# The single-harmonic assumption in the $g=1/2$ constriction

## The result and its premises

A constriction in a bosonic Laughlin liquid at filling $\nu=1/2$ brings two counter-propagating edges together at a point. Let $e$ be the charge of one boson. The quasiparticle has charge $e/2$, and its tunnelling operator has scaling dimension $g=1/2$. We set $\hbar=k_B=1$ and keep $h=2\pi$ in the conductance unit $G_0=e^2/2h$. Refermionisation gives the linear two-terminal conductance

$$G=G_0F(z),\qquad F(z)=1-z\,\psi'\!\left(\tfrac12+z\right),\qquad z=\frac{T_B}{2\pi T}. \tag{1}$$

Here $\psi'$ is the trigamma function and $T_B$ is the crossover scale set by the backscattering amplitude. $F$ is the thermal average of the transmission $\mathcal T_0=\omega^2/(\omega^2+T_B^2)$. For $T\gg T_B$ the conductance saturates at $G_0$. This is the strong-coupling value $[2\nu_1\nu_2/(\nu_1+\nu_2)]\,e^2/h$ of a point junction between two edges, taken for the two halves of our liquid, $\nu_1=\nu_2=1/2$.

Equation (1) assumes that the tunnelling Hamiltonian moves **one quasiparticle at a time**. This page adds the next process, the transfer of a whole boson, and derives its effect on $G$. The other premises stay in place:

- Each edge is a single chiral mode with linear dispersion and velocity $v$.
- The edges are coupled by local tunnelling terms without field gradients, and by nothing else.
- The incoming edges are in equilibrium at temperature $T$ with reservoirs whose voltages differ by $V$.
- We work in the continuum limit, with energies well below $v/a$, where $a$ is the short-distance cutoff.

## Where the assumption enters

Measure $x$ along each edge in its direction of propagation, with the constriction at $x=0$. The edge fields obey

$$H_0=\frac{v}{4\pi}\sum_{j=1,2}\int(\partial_x\phi_j)^2dx,\qquad [\phi_j(x),\phi_k(y)]=i\pi\delta_{jk}\,\mathrm{sgn}(x-y).$$

Edge $j$ has charge density $e\,\partial_x\phi_j/(2\pi\sqrt2)$ and total charge $Q_j$, and $e^{i\phi_j/\sqrt2}$ removes one quasiparticle from it. Tunnelling therefore involves the odd mode $\phi=(\phi_1-\phi_2)/\sqrt2$, while the even mode passes freely. The odd-mode number

$$N=\frac1{2\pi}\int\partial_x\phi\,dx=\frac{Q_1-Q_2}{e}$$

falls by one for each quasiparticle moved from edge 1 to edge 2. The bias couples to $(Q_1-Q_2)/2$, so $N$ has chemical potential $\mu=eV/2$.

The operator that moves $n$ quasiparticles is $e^{in\phi(0)}$, of dimension $n^2/2$. Charge conservation permits every $n$, so

$$H_t=w_1\cos\phi(0)+w_2\cos[2\phi(0)+\theta]+\dots, \tag{2}$$

where a shift of $\phi$ has removed the phase of the first term. A point term of dimension $d$ has a dimensionless strength proportional to $E^{d-1}$ at energy $E$. The first three harmonics thus scale as $E^{-1/2}$, $E$ and $E^{7/2}$.

The assumption is the truncation of Eq. (2) after its first term. We now keep $w_2$, which moves the charge $e$ of one boson, and leave $w_n=0$ for $n\ge3$.

## Refermionising both harmonics

Normalise the ground-state correlator as $\langle\phi(x)\phi(y)-\phi(0)^2\rangle=-\ln[1-i(x-y)/a]$. Then $e^{i\phi}/\sqrt{2\pi a}$ is a chiral fermion, and the first harmonic is linear in it. To make that term quadratic, attach an auxiliary two-level system with Pauli matrices $\sigma_{x,y,z}$ and define

$$\Psi=\frac{\sigma_z\,e^{i\phi}}{\sqrt{2\pi a}}=\frac{\eta_++i\eta_-}{\sqrt2},\qquad \gamma=\sigma_x .$$

The Majorana fields $\eta_\pm$ anticommute with each other and with $\gamma$. They obey $\{\eta_\pm(x),\eta_\pm(y)\}=\delta(x-y)$, and $\gamma^2=1$. Since $i\sigma_x\sigma_z=\sigma_y$,

$$i\lambda\gamma\,\eta_+(0)=\sigma_y\,w_1\cos\phi(0),\qquad \lambda=w_1\sqrt{\pi a}.$$

The factor $\sigma_y$ is conserved. Its two values are related by the shift $\phi\to\phi+\pi$, which changes neither the second harmonic nor the current, so the left side can replace the first harmonic.

For the second harmonic, Wick's theorem gives

$$\Psi(x)\Psi(y)\simeq-\frac{i(x-y)}{2\pi a^2}\,e^{2i\phi}$$

to leading order in the separation, with $a\ll|x-y|$. Differentiating with respect to $y$ yields $e^{2i\phi}=-2\pi i a^2\,\Psi\partial_x\Psi$, and hence

$$\begin{aligned}\cos2\phi&=-i\pi a^2(\eta_+\partial_x\eta_+-\eta_-\partial_x\eta_-),\\ \sin2\phi&=-i\pi a^2(\eta_+\partial_x\eta_-+\eta_-\partial_x\eta_+).\end{aligned} \tag{3}$$

Both are quadratic, so the problem remains one of free fermions.

The map $\eta_-\to-\eta_-$ exchanges $\Psi$ and $\Psi^\dagger$ and so reverses both bias and current. It changes the sign of $\sin2\phi$ and leaves the rest of the Hamiltonian alone. The linear conductance is therefore even in $w_2\sin\theta$ and has no first-order term in it. From here on we take $\sin\theta=0$ and define

$$u=2\pi a^2w_2\cos\theta .$$

Results of first order in $u$ then hold for any $\theta$, while those of higher order hold for $\theta=0$ or $\pi$.

The operator $\cos2\phi$ contains a derivative at the point where $\eta_+$ scatters, so it needs a short-distance definition. We define it by spreading it uniformly over an interval of length $\ell$ centred on $x=0$, with $|u|<v\ell$. By Eq. (3) it has the form of the kinetic energy, and the odd-mode Hamiltonian becomes

$$H=-\frac i2\sum_\pm\int v_\pm(x)\,\eta_\pm\partial_x\eta_\pm\,dx+i\lambda\gamma\,\eta_+(0), \tag{4}$$

with $v_\pm=v\pm u/\ell$ inside the interval and $v_\pm=v$ outside. Boson tunnelling speeds up one Majorana field and slows down the other.

## Scattering and conductance

Away from $x=0$, Eq. (4) gives $\partial_t\eta_\pm=-\sqrt{v_\pm}\,\partial_x(\sqrt{v_\pm}\,\eta_\pm)$. A component of $\sqrt{v_\pm}\,\eta_\pm$ with time dependence $e^{-i\omega t}$ thus gains the phase $e^{i\omega t_\pm}$ across the interval, where $t_\pm=\ell/(v\pm u/\ell)$. Half the difference of the transit times is

$$\tau=\frac{t_--t_+}{2}=\frac{u/v^2}{1-(u/v\ell)^2}. \tag{5}$$

To first order in $u$ this is $u/v^2$, independent of $\ell$.

At $x=0$ the field $\eta_+$ jumps from $\eta_<$ to $\eta_>$, and we take $\eta_+(0)$ to be the mean of the two. The Heisenberg equations for $\eta_+$ and $\gamma$ read

$$v_+(0)\,(\eta_>-\eta_<)=-\lambda\gamma,\qquad -i\omega\gamma=\lambda(\eta_>+\eta_<).$$

Eliminating $\gamma$ gives

$$r=\frac{\eta_>}{\eta_<}=\frac{\omega-iT_B}{\omega+iT_B},\qquad T_B=\frac{\lambda^2}{v_+(0)}=\frac{\pi a w_1^2}{v+u/\ell}. \tag{6}$$

The two Majorana fields leave with amplitudes $S_+=re^{i\omega t_+}$ and $S_-=e^{i\omega t_-}$. An incoming $\Psi$ fermion therefore stays a fermion with amplitude $(S_++S_-)/2$ and becomes a hole with amplitude $(S_+-S_-)/2$. The probability of the first outcome is

$$\mathcal T(\omega)=\frac{(\omega\cos\omega\tau-T_B\sin\omega\tau)^2}{\omega^2+T_B^2}. \tag{7}$$

With $f$ the Fermi function, the incoming occupation is $f(\omega-\mu)$ and the outgoing one is $\mathcal Tf(\omega-\mu)+(1-\mathcal T)f(\omega+\mu)$. Each unit lost from $N$ carries $e/2$ between the edges, so the backscattered current is

$$I_B=\frac{e}{2h}\int d\omega\,(1-\mathcal T)\,[f(\omega-\mu)-f(\omega+\mu)].$$

Subtracting it from the current without tunnelling, $G_0V$, and letting $V\to0$ gives

$$G=G_0\langle\mathcal T\rangle_T,\qquad \langle X\rangle_T=\int d\omega\,[-f'(\omega)]\,X(\omega). \tag{8}$$

For $\tau=0$, write $1-\mathcal T_0=T_B\int_0^\infty e^{-T_Bt}\cos\omega t\,dt$ and use $\langle\cos\omega t\rangle_T=\pi Tt/\sinh\pi Tt$. The substitution $y=2\pi Tt$ leads to

$$\langle1-\mathcal T_0\rangle_T=z\int_0^\infty\frac{y\,e^{-zy}}{2\sinh(y/2)}\,dy=z\,\psi'\!\left(\tfrac12+z\right),$$

which is Eq. (1). Its limits are $F\simeq\pi^2T^2/3T_B^2$ for $T\ll T_B$ and $F\simeq1-\pi T_B/4T$ for $T\gg T_B$.

## The first correction

The second harmonic acts in two ways. It shifts $T_B$ in Eq. (6), by an amount that depends on $\ell$ and leaves the form of Eq. (1) intact. It also introduces the time $\tau$. To isolate the change of form we compare conductances **at the same $T_B$**, and we define $\epsilon=T_B\tau$.

Equation (7) can be rearranged as

$$\mathcal T=\mathcal T_0-\frac{\omega T_B}{\omega^2+T_B^2}\sin2\omega\tau-\frac{\omega^2-T_B^2}{\omega^2+T_B^2}\sin^2\omega\tau .$$

The term linear in $\tau$ is $-2\epsilon\mathcal T_0$. It has the same frequency dependence as $\mathcal T_0$, so its thermal average needs no new integral:

$$\boxed{G=G_0F(z)\,(1-2T_B\tau)+O(\tau^2)} \tag{9}$$

The relative correction is independent of temperature, and it lowers $G$ when $w_2\cos\theta>0$.

The quadratic term of $\mathcal T$ is $2\epsilon^2\mathcal T_0-\omega^2\tau^2$. With $\langle\omega^2\rangle_T=\pi^2T^2/3$,

$$\frac{G}{G_0}=F\,(1-2\epsilon+2\epsilon^2)-\frac{\pi^2}{3}(T\tau)^2+R. \tag{10}$$

To bound the remainder, use $|\sin2s-2s|\le4|s|^3/3$ and $|\sin^2s-s^2|\le s^4/3$. The coefficients of these two functions in $\mathcal T$ are at most $T_B/|\omega|$ and $1$ in magnitude. Together with $\langle\omega^4\rangle_T=7\pi^4T^4/15$ this gives

$$|R|\le\frac{4\pi^2}{9}|\epsilon|(T\tau)^2+\frac{7\pi^4}{45}(T\tau)^4 .$$

Setting $F\simeq1$, the $(T\tau)^2$ term of Eq. (10) matches the first-order term in size at

$$T_\times=\frac1\pi\sqrt{\frac{6T_B}{|\tau|}} .$$

Equation (9) is thus the leading correction for $|\epsilon|\ll1$ and $T\ll T_\times$.

## Three consequences

**Refitting $T_B$ does not remove the correction.** For $T\gg T_B$, a shift $\delta T_B$ changes $F$ by $-\pi\,\delta T_B/4T$, which decays with temperature. The term $-2\epsilon F$ tends to the constant $-2\epsilon$.

**The relative change of the backscattered conductance grows with temperature.** To first order, $G_B=G_0-G$ changes by the fraction $2\epsilon F/(1-F)$. For $T\gg T_B$ this becomes $8T\tau/\pi$.

**The saturation turns into a maximum.** In the window $T_B\ll T\ll1/|\tau|$, Eq. (10) reduces to

$$1-\frac{G}{G_0}\simeq\frac{\pi T_B}{4T}+2\epsilon+\frac{\pi^2}{3}(T\tau)^2 .$$

The first term falls with temperature and the last one rises. Minimising the sum gives

$$T_*=\left(\frac{3T_B}{8\pi\tau^2}\right)^{1/3},\qquad 1-\frac{G_{\max}}{G_0}\simeq\left(\frac{3\pi^2|\epsilon|}{8}\right)^{2/3}+2\epsilon . \tag{11}$$

Since $T_B/T_*\propto|\epsilon|^{2/3}$ and $T_*|\tau|\propto|\epsilon|^{1/3}$, the maximum lies inside the window for small $|\epsilon|$. There the bound on $R$ and the next term in the expansion of $F$ are both of order $|\epsilon|^{4/3}$, which is the order of the error in $G_{\max}/G_0$.

## Size in a model constriction

We take a model $\nu=1/2$ constriction with these assumed parameters: $v=$ 20000 m/s, $a=$ 10 nm, $\ell=$ 20 nm, $w_1=$ 0.1 meV, $w_2=$ 0.1 meV and $\theta=0$. All numbers below belong to this model.

The cutoff $v/a$ corresponds to 15.3 K, and $u/v\ell=$ 0.239. By Eq. (6), the second harmonic lowers $T_B$ from 277 mK to 224 mK. Equation (5) gives $\tau=$ 0.253 ps, so $\epsilon=$ 0.00741. **At fixed $T_B$, the first correction lowers $G$ by 1.48 %.** To lowest order in the amplitudes,

$$\epsilon=2\pi^2w_1^2w_2\cos\theta\,(a/v)^3,$$

so at this order halving both amplitudes divides the correction by eight.

The table gives changes relative to Eq. (1) at the same $T_B$. Columns marked "full" come from integrating Eq. (7) numerically in Eq. (8).

| $T$ (mK) | $F$ | $\Delta G/G$, full (%) | $\Delta G_B/G_B$, first order (%) | $\Delta G_B/G_B$, full (%) |
|---|---|---|---|---|
| 20 | 0.0239 | −1.48 | 0.0363 | 0.0362 |
| 70 | 0.174 | −1.48 | 0.312 | 0.312 |
| 200 | 0.469 | −1.50 | 1.31 | 1.33 |
| 700 | 0.787 | −1.69 | 5.47 | 6.25 |
| 2000 | 0.917 | −3.00 | 16.4 | 33.2 |

In the three coldest rows, $\Delta G/G$ agrees with $-2\epsilon$ to within a twentieth of its value. The warmest row lies near $T_\times=$ 2.03 K, and there the change is about twice the first-order one.

Equation (11) places the maximum at $T_*=$ 2.90 K with $G_{\max}/G_0\simeq$ 0.894. The full expression gives $G/G_0=$ 0.899 at that temperature and smaller values at temperatures a tenth higher and a tenth lower. Equation (1) gives 0.942 at $T_*$ and continues to rise towards $1$.

The conductance $G/G_0$ of the model is plotted against temperature, with $T_B=$ 224 mK in all three curves and $\tau=$ 0.253 ps in the two that include boson tunnelling. Through the crossover around $T_B$ the full result follows Eq. (9), which lies 1.48 % below Eq. (1). At higher temperatures it falls away from both and passes through a maximum near $T_*$, while Eqs. (1) and (9) keep rising towards saturation.

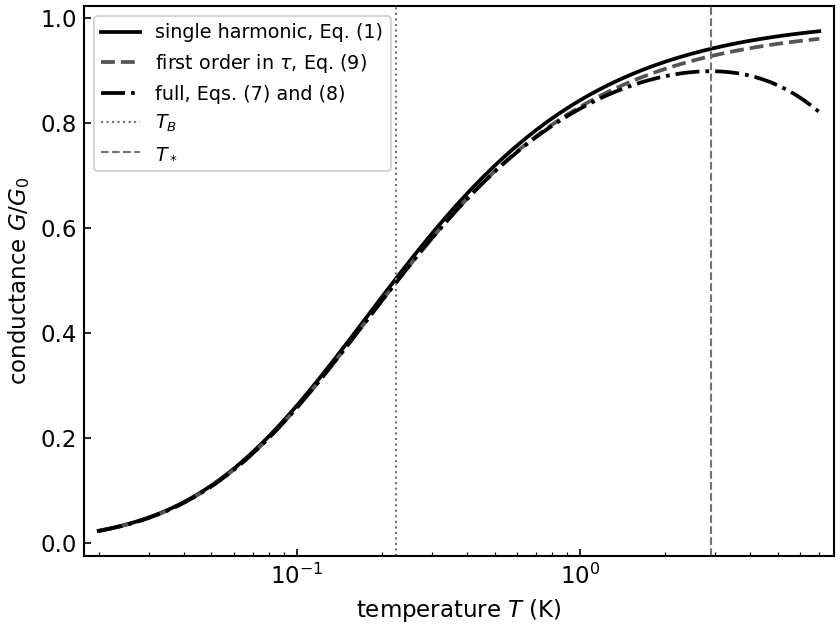

In this model $T_*$ is 0.19 times the cutoff $v/a$. To lowest order in the amplitudes the ratio is $(3w_1^2/32\pi^2w_2^2)^{1/3}$. Reducing $w_2$ at fixed $w_1$ therefore moves the maximum towards the cutoff and out of the range $T\ll v/a$, while the correction at lower temperatures keeps the form of Eq. (9) and shrinks in proportion to $w_2$.